**Problem.** A model metal line of length $L=$ 2 mm, width $w=$ 200 nm and height $t=$ 400 nm is held at $T=$ 300 K. Its assumed resistivity is $\rho=$ 10⁻⁷ Ω m and its assumed capacitance per length is $c=$ 200 pF/m. Inductance and leakage are set to zero. At every frequency, source and receiver have the line's characteristic impedance, and both are passive and at temperature $T$. Thermal noise is the sole noise.

Find the minimum energy per bit entering the line at the rate $B=$ 10¹⁰ bit/s, with arbitrarily small error probability. Dissipation inside the source is not counted.

**Solution.** Spectral densities are one-sided ($f>0$), and phasors vary as $e^{i\omega t}$ with $\omega=2\pi f$.

**1. Power gain.** With resistance $r$ per length, $V'=-rI$ and $I'=-i\omega cV$ give a forward wave $V\propto e^{-\gamma x}$, where

$$\gamma=\sqrt{i\omega rc}=(1+i)\sqrt{\omega rc/2},\qquad Z_0=\frac{r}{\gamma}=|Z_0|e^{-i\pi/4}.$$

The matched receiver reflects nothing. With the totals $R=rL$ and $C=cL$, the power gain is

$$G(f)=|e^{-\gamma L}|^2=e^{-a\sqrt f},\qquad a=\sqrt{4\pi RC}.$$

**2. Noise.** At the receiver, line and termination form the impedance $Z_0/2$. By Nyquist's theorem in its classical form, the noise voltage density is $4k_BT\,\mathrm{Re}(Z_0/2)$. The factor $\mathrm{Re}(1/Z_0)$, which converts signal voltage density to power density, turns this into

$$N_0=2k_BT\,\mathrm{Re}(Z_0)\,\mathrm{Re}(1/Z_0)=2k_BT\cos^2(\pi/4)=k_BT.$$

**3. Optimum spectrum.** For a transmitted power density $S(f)$, Shannon's theorem for Gaussian noise gives the limiting rate

$$B=\int_0^\infty\log_2\!\left(1+\frac{SG}{N_0}\right)df.$$

At each $f$, the concave function $\nu\ln(1+SG/N_0)-S$ of $S\ge0$ is largest at $S=\max(0,\nu-N_0/G)$. Integrated over $f$, this shows that no other spectrum of the same rate has less power. The constant $\nu$ is set by the rate. Let $f_0$ be the frequency where $S$ reaches zero, and let $u=a\sqrt{f_0}$. Then $\nu=N_0e^u$, and for $f<f_0$

$$S=N_0\left(e^u-e^{a\sqrt f}\right),\qquad 1+\frac{SG}{N_0}=e^{u-a\sqrt f}.$$

**4. Rate and power.** The rate is

$$B=\frac1{\ln2}\int_0^{f_0}(u-a\sqrt f)\,df=\frac{u^3}{3a^2\ln2},$$

so that

$$u=(12\pi\ln2\;RCB)^{1/3}.$$

With $x=a\sqrt f$, the power is

$$P=\frac{N_0}{a^2}\int_0^u(e^u-e^x)\,2x\,dx=\frac{N_0}{a^2}\left[e^u(u^2-2u+2)-2\right].$$

Division by $B$ gives

$$\boxed{E=\frac PB=3\ln2\;k_BT\,\frac{e^u(u^2-2u+2)-2}{u^3}}$$

As $u\to0$, the bracket tends to $u^3/3$, so $E\to k_BT\ln2$.

Step 4 gives the minimum energy per bit, plotted here in units of $k_BT\ln2$ against the rate $B$ for lines of length 0.5 mm, 1 mm and 2 mm, with $w$, $t$, $T$, $\rho$ and $c$ held at the values of the problem. Each curve approaches the low-rate limit on the left and climbs steeply at high rates. The longer the line, the lower the rate at which the climb sets in.

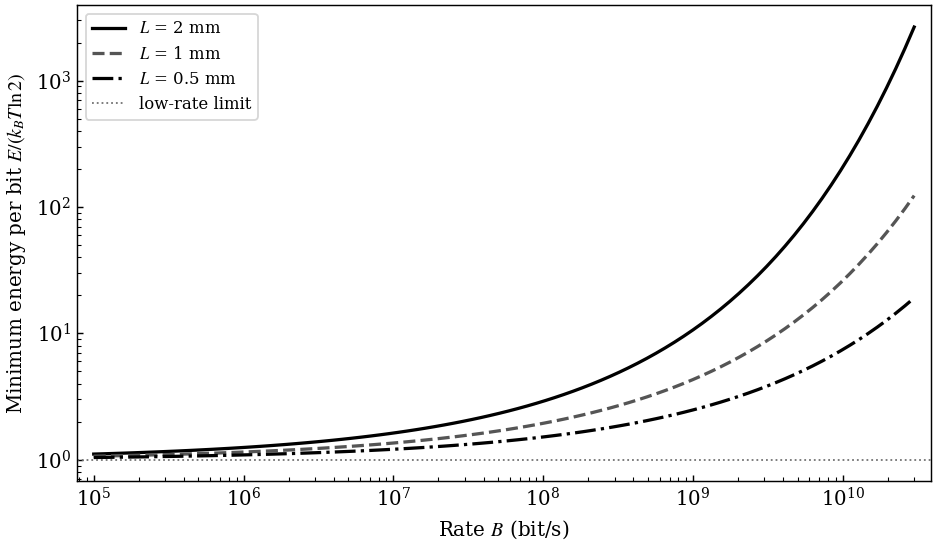

**5. Numbers.**

- $R=\rho L/(wt)=$ 2500 Ω
- $C=cL=$ 0.400 pF
- $RC=$ 1 ns
- $u=$ 6.39 (dimensionless)
- $f_0=u^2/(4\pi RC)=$ 3.25 GHz
- $N_0=k_BT=$ 4.14 × 10⁻²¹ J (equivalently W/Hz)

The ratio $hf_0/(k_BT)=$ 5.20 × 10⁻⁴ is below 1/100, consistent with the classical noise formula over the band used.

**Answer:** $E=$ 5.93 × 10⁻¹⁹ J per bit, which is 206 times the low-rate limit $k_BT\ln2=$ 2.87 × 10⁻²¹ J. The mean power entering the line is $P=EB=$ 5.93 nW. These values belong to the model line with the assumed $\rho$ and $c$.